# How a finite k-mesh limits the electric field

A static finite-field calculation that minimises the electric enthalpy on a k-mesh needs a local minimum. A solvable chain shows when that minimum disappears.

## Model and stability condition

Each cell of length $a$ has one filled and one empty point-like orbital at the same site, with no dipole or hopping between the two kinds. The filled band is flat. The empty band lies $G+2t(1-\cos ka)$ above it, with $G>0$ and $t\ge0$. Ions are fixed, and electrons respond independently to a macroscopic field $\mathcal E>0$. With electron charge $-e$, $N$ k-points and $\Delta k=2\pi/(Na)$, the enthalpy per electron is

$$F=\frac1N\sum_k\langle u_k|H_k|u_k\rangle+e\mathcal E\bar x,\qquad \bar x=-\frac{1}{N\Delta k}\,\mathrm{Im}\ln\prod_k\langle u_k|u_{k+\Delta k}\rangle .$$

Mix in the empty orbital with amplitude $c_k=\sum_n C_ne^{-ikna}$. No linear term appears, and to second order

$$\bar x=\sum_n|C_n|^2\,\frac{\sin(na\Delta k)}{\Delta k}.$$

This finite-difference position is bounded by $1/\Delta k=Na/2\pi$.

## Dimensionless form

Dimensional analysis gives $e\mathcal E_ca/G=\Phi(N,\tau)$, with $\tau=t/G$. Let $h=2\pi/N$ and $y=e\mathcal E/(G\Delta k)$. The second variation, divided by $G$, is

$$M=1+2\tau(1-\cos ka)+y\sin(nh).$$

The minimum is lost when the lowest eigenvalue of $M$ reaches zero, at $y=y_c$.

## Limits

**Flat empty band, $\tau=0$.** If 4 divides $N$, $y_c=1$:

$$e\mathcal E_c=\frac{2\pi G}{Na}=\frac{2\pi G}{L},\qquad L=Na.$$

For odd $N\ge3$, $y_c=1/\cos(\pi/2N)\approx1+\pi^2/8N^2$. For even $N\ge6$ not divisible by 4, $y_c=1/\cos(\pi/N)\approx1+\pi^2/2N^2$. For $N=1,2$ the sine vanishes and this instability is absent.

**Weak dispersion, $\tau\ll h^2$, 4 dividing $N$.** The critical mode sits on one site, so first-order perturbation theory gives $y_c\approx1+2\tau$.

**Intermediate dispersion, $h^2\ll\tau\ll h^{-2}$, $h\ll1$.** Expanding about $\sin(nh)=-1$ gives an oscillator with zero-point term $h\sqrt{\tau y/2}$. Hence

$$y_c\approx1+h\sqrt{\tau/2}.$$

**Strong dispersion, $\kappa=\tau h^2\gg1$, $h\ll1$.** In plane waves $e^{ipnh}$, the diagonal is $1+\kappa p^2$ and neighbours couple with magnitude $y/2$. Eliminating $p\neq0$ gives

$$1=\frac{y^2/2}{1+\kappa-\dfrac{y^2/4}{1+4\kappa-\cdots}}.$$

Putting $y^2\approx2\kappa$ in the inner fraction yields $y_c^2\approx2\kappa+7/4$, so $\mathcal E_c\propto1/N^2$ at leading order.

**Crossovers.** Equating the first two dispersion corrections gives $\tau=h^2/8$. Equating the leading values $1$ and $\sqrt{2\kappa}$ gives $\tau=1/(2h^2)$. At fixed $\tau$, a dense mesh has $y_c\to1$ and $\mathcal E_c\to0$ as $1/N$.

$\tau$ is varied at fixed $N=$ 32, and the excess $y_c-1$ obtained from $M$ is plotted with its three limiting forms. The full result leaves the weak-dispersion line around the first crossover, $\tau=$ 0.0048, and then follows the square-root law. Around the second, $\tau=$ 13, it bends upwards and joins the strong-dispersion form.

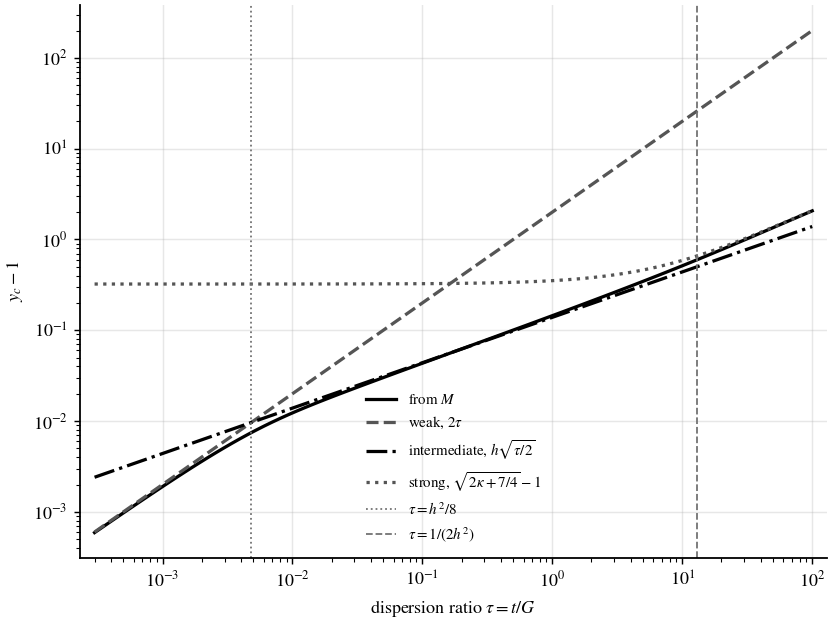

## Numbers for a BaTiO₃-spaced chain

Take $a=$ 4.034 Å, the tetragonal $c$ axis at 300 K (compiled value, Wikipedia). Assumed model parameters are $G=$ 3 eV, $t=$ 0.5 eV and an intrinsic coercive field of 0.3 V/nm.

| $N$ | $2\pi G/(eNa)$ (V/nm) | $\mathcal E_c$ from $M$ (V/nm) |
|---|---|---|
| 8 | 5.84 | 7.08 |
| 32 | 1.46 | 1.54 |

At the coercive field the leading law allows $N_0=2\pi G/(e\mathcal Ea)=$ 155.8 points. Intermediate dispersion adds $2\pi\sqrt{\tau/2}=$ 1.81. The model keeps its minimum at $N=$ 157 and loses it at $N=$ 158.

## Supercells and truncated orbitals

Folding the mesh into one k-point of a supercell of length $L$ preserves $\Delta k$ and, up to a constant, the enthalpy of these states. The same bound follows.

For Nunes–Vanderbilt orbitals truncated at distance $R_c$, a multiple of $a$, the flat-band second variation is $G+e\mathcal Ena$ with $|na|\le R_c$. Thus $e\mathcal E_c=G/R_c$: the cutoff replaces $L/2\pi$. At the assumed coercive field, $G/(e\mathcal E)=$ 10.0 nm.